# Current crowding under a nonlinear contact

Dear colleague,

A long Schottky contact on a resistive channel does not show you the ideality of its interface. The interface current is drawn towards the contact edge, and the strip that carries it narrows as the bias rises. If the local current density is $j(V)$ and the interface voltage at the edge is $V_0>0$, the total current is

$$I=W\sqrt{\frac{2}{R_s}\int_0^{V_0}j(V)\,dV}. \tag{1}$$

For a diode law of ideality $n$, this gives an apparent ideality of $2n$ at large forward bias. Below I derive both statements, work out how long "long" has to be, and apply the result to a model of your Ni contact on a GaN channel.

## Premises and signs

The contact has width $W$ and covers $0\le x\le L$. The channel leaves the contact at the edge $x=0$ and ends at $x=L$, so no channel current passes $x=L$. I assume the following.

1. The state is steady, and nothing varies along the width.
2. The metal is an equipotential at $\varphi_m$.
3. The channel is thin and n-type. Its electron quasi-Fermi potential $\varphi(x)$ depends on $x$ alone, and its sheet resistance $R_s$ is a constant, independent of the bias.
4. The interface current density, counted positive from metal to channel, is a function $j(V)$ of the local voltage $V(x)=\varphi_m-\varphi(x)$. This function is continuously differentiable and strictly increasing, with $j(0)=0$.

Positive $V$ is forward bias. The edge voltage is $V_0=V(0)$. It is the terminal voltage minus the drops in the channel outside the contact and in the return contact.

## Two balance equations

Let $I(x)$ be the channel current through the cross-section at $x$, counted positive towards the edge, that is, in the direction of $-x$. Between $x$ and $x+dx$ the interface feeds in $Wj\,dx$. The current nearer the edge is therefore the larger one, $I(x)=I(x+dx)+Wj\,dx$, or

$$\frac{dI}{dx}=-W\,j(V). \tag{2}$$

Ohm's law for a current flowing towards $-x$ reads $I=(W/R_s)\,d\varphi/dx$. Since $\varphi_m$ is constant, $dV/dx=-d\varphi/dx$, and so

$$\frac{dV}{dx}=-\frac{R_s}{W}\,I. \tag{3}$$

Differentiating (3) and inserting (2) gives

$$\frac{d^2V}{dx^2}=R_s\,j(V). \tag{4}$$

The boundary conditions are $V(0)=V_0$ and, because $I(L)=0$, $V'(L)=0$.

## The first integral

Multiply (4) by $V'$. The left side becomes $\tfrac12\,d(V'^2)/dx$. With

$$G(V)=\int_0^V j(V')\,dV',$$

where $V'$ is for the moment an integration variable, the right side becomes $R_s\,dG(V(x))/dx$. Integrate from $x$ to $L$, write $V_L=V(L)$, and use the zero slope at the end:

$$\frac12\left(\frac{dV}{dx}\right)^2=R_s\,[G(V)-G(V_L)]. \tag{5}$$

Evaluate this at $x=0$ and replace the slope by the current through (3):

$$I_L^2=\frac{2W^2}{R_s}\,[G(V_0)-G(V_L)]. \tag{6}$$

Here $I_L$ is the total current of a contact of length $L$. Equation (6) holds for every length. What remains is to find $V_L$ when the contact is long.

## Why the far end drops out

Take $V_0>0$. I first show that $V_L>0$.

- If $V_L$ were negative, (4) would give $V''<0$ near the end. With $V'(L)=0$, the voltage would then become more negative on the way back to the edge. It would stay negative throughout and could not reach $V_0>0$.
- If $V_L$ were zero, both $V$ and $V'$ would vanish at $x=L$. The solution of (4) with these end values is unique and is $V=0$ everywhere, which again contradicts $V_0>0$.

So $V_L>0$. The same backward argument now gives $V''>0$, a voltage that falls steadily from the edge to the end, and $V(x)\ge V_L$. Since $j$ is increasing,

$$-\frac{dV}{dx}=R_s\int_x^L j(V(x'))\,dx'\;\ge\;R_s\,j(V_L)\,(L-x).$$

A second integration, from $0$ to $L$, gives $V_0-V_L\ge \tfrac12R_s\,j(V_L)L^2$, and therefore

$$j(V_L)<\frac{2V_0}{R_sL^2}. \tag{7}$$

At fixed $V_0$ the right side goes to zero as $L\to\infty$. Because $j$ is strictly increasing and vanishes at zero voltage, $V_L\to0$ and $G(V_L)\to0$. Equation (6) then becomes (1), with the positive root because forward current flows towards the edge.

For $V_0<0$, apply the same argument to $-V$ and the law $-j(-V)$. The integral in (1) is again positive, and the current is minus the root.

## Two checks with known profiles

**Ohmic interface.** Let $j=V/\rho_c$. Then $G(V_0)=V_0^2/(2\rho_c)$, and (1) gives

$$I=\frac{W V_0}{\sqrt{R_s\rho_c}}.$$

This is the resistance $\sqrt{R_s\rho_c}/W$ of a long linear contact. The profile that solves (4) is $V_0e^{-x/L_T}$, with transfer length $L_T=\sqrt{\rho_c/R_s}$.

**Cubic interface.** Let $j=gV^3$ with $g>0$. The decaying solution of (4) is

$$V(x)=\frac{V_0}{1+\kappa x},\qquad \kappa=V_0\sqrt{\frac{R_sg}{2}},$$

since its second derivative is $2\kappa^2V_0/(1+\kappa x)^3=R_sgV^3$. Adding up the interface current directly gives

$$\frac IW=\int_0^\infty\frac{gV_0^3}{(1+\kappa x)^3}\,dx=\frac{gV_0^3}{2\kappa}=V_0^2\sqrt{\frac{g}{2R_s}}.$$

Equation (1) gives the same value from $G(V_0)=gV_0^4/4$, without the profile.

## The diode law

Now let

$$j(V)=J_0\left(e^{V/U}-1\right),\qquad U=nV_T,\qquad V_T=\frac{k_BT}{q}, \tag{8}$$

with $q$ the elementary charge. Write $u=V_0/U$. The integral is elementary,

$$G(V_0)=J_0U\,(e^u-1-u),$$

and (1) becomes

$$I=W\sqrt{\frac{2J_0U}{R_s}}\;\sqrt{e^u-1-u}. \tag{9}$$

I define the apparent ideality by the slope of the semilogarithmic plot,

$$n_{\rm app}=\frac{1}{V_T}\,\frac{dV_0}{d\ln I}.$$

From (9), $d\ln I/du=\tfrac12(e^u-1)/(e^u-1-u)$. Since $dV_0=nV_T\,du$,

$$n_{\rm app}=2n\,\frac{e^u-1-u}{e^u-1}=2n\left[1-\frac{u}{e^u-1}\right]\;\longrightarrow\;2n\quad(u\to\infty). \tag{10}$$

This is the doubling. Its origin shows in the length

$$L_{\rm eff}=\frac{I}{W\,j(V_0)},$$

the length of a strip that would carry the whole current at the edge density. Define

$$\lambda_0=\sqrt{\frac{U}{R_sJ_0}},\qquad \ell=\sqrt2\,\lambda_0\,e^{-u/2}. \tag{11}$$

The first is the transfer length at zero bias, where the differential contact resistivity is $dV/dj=U/J_0$. From (9), $L_{\rm eff}/\ell\to1$ for large $u$. The edge density grows as $e^{u}$ while the strip shrinks as $e^{-u/2}$, and their product grows as $e^{u/2}$.

The shape of the crowded region follows as well. Where $e^{V/U}$ dominates, the long-contact form of (5) is $d(V/U)/dx=-(\sqrt2/\lambda_0)\,e^{V/(2U)}$. Hence $e^{-V/(2U)}$ rises linearly with $x$, and

$$j(x)=\frac{J_0e^u}{(1+x/\ell)^2}. \tag{12}$$

Integrated from the edge to $x=\ell$, this gives half of its integral over all $x$. Half of the current enters within $\ell$ of the edge.

## How long is long?

Your contact has a fixed length, while $\ell$ depends on the bias. The doubling must therefore set in at some voltage. To find it, I solve the finite contact for the pure exponential law $j=J_0e^{V/U}$.

Let $v=V/U$ and $w=V_L/U$. Equation (5) becomes

$$\frac{dv}{dx}=-\frac{\sqrt2}{\lambda_0}\sqrt{e^v-e^w}.$$

Substitute $e^v=e^w/\cos^2\psi$ with $0\le\psi<\pi/2$. Then $dv/dx=2\tan\psi\,d\psi/dx$, the root equals $e^{w/2}\tan\psi$, and the tangent cancels:

$$\frac{d\psi}{dx}=-\frac{e^{w/2}}{\sqrt2\,\lambda_0},\qquad \psi(L)=0.$$

So $\psi$ falls linearly to zero at the far end. Call its edge value $\theta=e^{w/2}L/(\sqrt2\lambda_0)$. At the edge $v=u$, so $e^{w/2}=e^{u/2}\cos\theta$, and

$$\frac{\theta}{\cos\theta}=\frac L\ell. \tag{13}$$

The left side rises from zero to infinity on $0<\theta<\pi/2$, so there is one solution for each $L/\ell$. The current follows from (3) and the slope at the edge, with $U/(R_s\lambda_0)=J_0\lambda_0$:

$$I_L=\sqrt2\,W J_0\lambda_0\,e^{u/2}\sin\theta. \tag{14}$$

The two limits are clear.

- For $L\ll\ell$, $\theta\to L/\ell$ and $I_L\to WLJ_0e^u$. The whole area conducts evenly.
- For $L\gg\ell$, $\theta\to\pi/2$ and $I_L\to\sqrt2\,WJ_0\lambda_0e^{u/2}$, which is the large-bias form of (9).

For the slope between these limits, take the logarithm of (13) and differentiate with respect to $u$. Since $L/\ell$ is proportional to $e^{u/2}$,

$$\left(\frac1\theta+\tan\theta\right)\frac{d\theta}{du}=\frac12.$$

Inserting this in $d\ln I_L/du=\tfrac12+\cot\theta\,d\theta/du$ gives

$$n_{\rm app}=\frac{2n}{1+\dfrac{\theta\cot\theta}{1+\theta\tan\theta}}. \tag{15}$$

This equals $n$ for $\theta\to0$ and $2n$ for $\theta\to\pi/2$. At $\ell=L$ it is 1.35 times $n$. By (11), that condition is met at the edge voltage

$$V_\times=2U\ln\frac{\sqrt2\,\lambda_0}{L}. \tag{16}$$

What did dropping the $-1$ of the diode law cost? With it, the difference $e^u-e^w$ in the squared current is reduced by $u-w$. By the mean value theorem, $(u-w)/(e^u-e^w)<e^{-w}$. At a given end voltage, the squared current is thus lowered by a fraction smaller than $e^{-w}$. The same bound applied inside the length integral of (5) shows that the corresponding $L$ grows by a factor smaller than $(1-e^{-w})^{-1/2}$.

## Getting the interface law back

In the long-contact regime you can undo the crowding without assuming a diode law. Square (1) and differentiate with respect to $V_0$:

$$j(V_0)=\frac{R_s}{2W^2}\,\frac{d(I^2)}{dV_0}=\frac{R_s}{W^2}\,I\,\frac{dI}{dV_0}. \tag{17}$$

You need $R_s$, $W$ and the edge voltage, but not the contact length.

If you prefer a straight-line fit, extrapolate the $2n$ branch of $\ln I$ to $V_0=0$. The intercept is $I_*=W\sqrt{2J_0U/R_s}$, and with $U=n_{\rm app}V_T/2$ on this branch,

$$J_0=\frac{R_sI_*^2}{W^2\,n_{\rm app}V_T}. \tag{18}$$

Dividing $I_*$ by the area $WL$ instead gives $J_0\sqrt2\lambda_0/L$, which is wrong by the factor $\sqrt2\lambda_0/L$. Suppose that $J_0$ is then converted to a barrier height $\Phi$ through the thermionic form $J_0=A^*T^2e^{-\Phi/k_BT}$, with a given constant $A^*$. The barrier comes out too low by $k_BT\ln(\sqrt2\lambda_0/L)$ whenever that factor exceeds one.

## Numbers for a model Ni contact on GaN

Take a contact of width 100 µm and length 100 µm at 300 K. For the model I assume a sheet resistance of 500 Ω per square, a saturation current density of 10⁻⁶ A/cm² and a local ideality of 1.1. The results belong to this model; they are not measured properties of Ni on GaN.

The scales are $U=$ 28.4 mV and $\lambda_0=$ 7.54 cm. At zero bias the transfer length far exceeds the contact, so the contact is electrically short there. Equation (16) puts the crossover at $V_\times=$ 0.397 V. Solving (13) at three edge voltages and using (14) and (15) gives:

| $V_0$ (V) | $L/\ell$ | $I_L$ (A) | $n_{\rm app}$ |
|---|---|---|---|
| 0.25 | 0.0760 | 6.55 × 10⁻⁷ | 1.10 |
| 0.40 | 1.06 | 8.38 × 10⁻⁵ | 1.51 |
| 0.65 | 86.2 | 0.00980 | 2.20 |

The first voltage lies below the crossover and the other two lie above it. The bound $e^{-w}$ on the effect of the dropped $-1$ is 1.5 × 10⁻⁴ in the first row and smaller in the others.

The current (14) of the finite contact is compared here with its two limits, even conduction over the whole area and the long contact, as functions of the edge voltage. The contact is 100 µm wide and 100 µm long, at 300 K, with $R_s=$ 500 Ω per square, $J_0=$ 10⁻⁶ A/cm² and $n=$ 1.1 held fixed. The finite contact follows the steeper limit at low voltage and the one with half that slope at high voltage, and it passes below their intersection at $V_\times$.

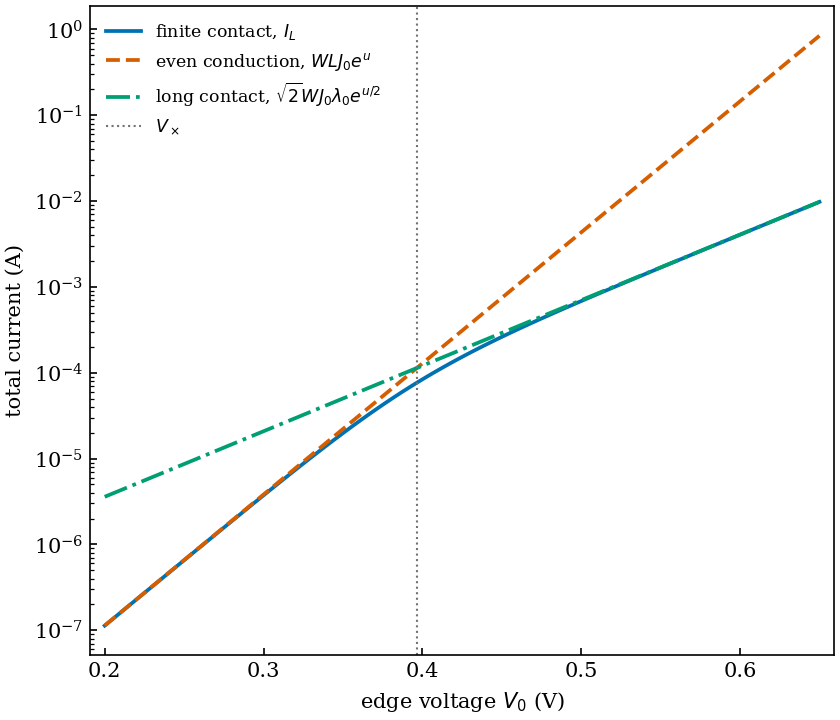

At 0.65 V the strip length is $\ell=$ 1.16 µm. The edge density is 8450 A/cm². Spread evenly over the contact, it would give 0.845 A. The long-contact formula (9) gives 9.80 mA, and the finite contact falls short of its own long limit by a fraction of 1.6 × 10⁻⁴. The apparent ideality is 2.20, against a local value of 1.1.

Dividing the extrapolated intercept by the full area would overstate $J_0$ by a factor of 1070. In the thermionic conversion, the model's barrier would come out 0.180 eV too low. Equation (18) removes that error and returns the assumed $J_0$.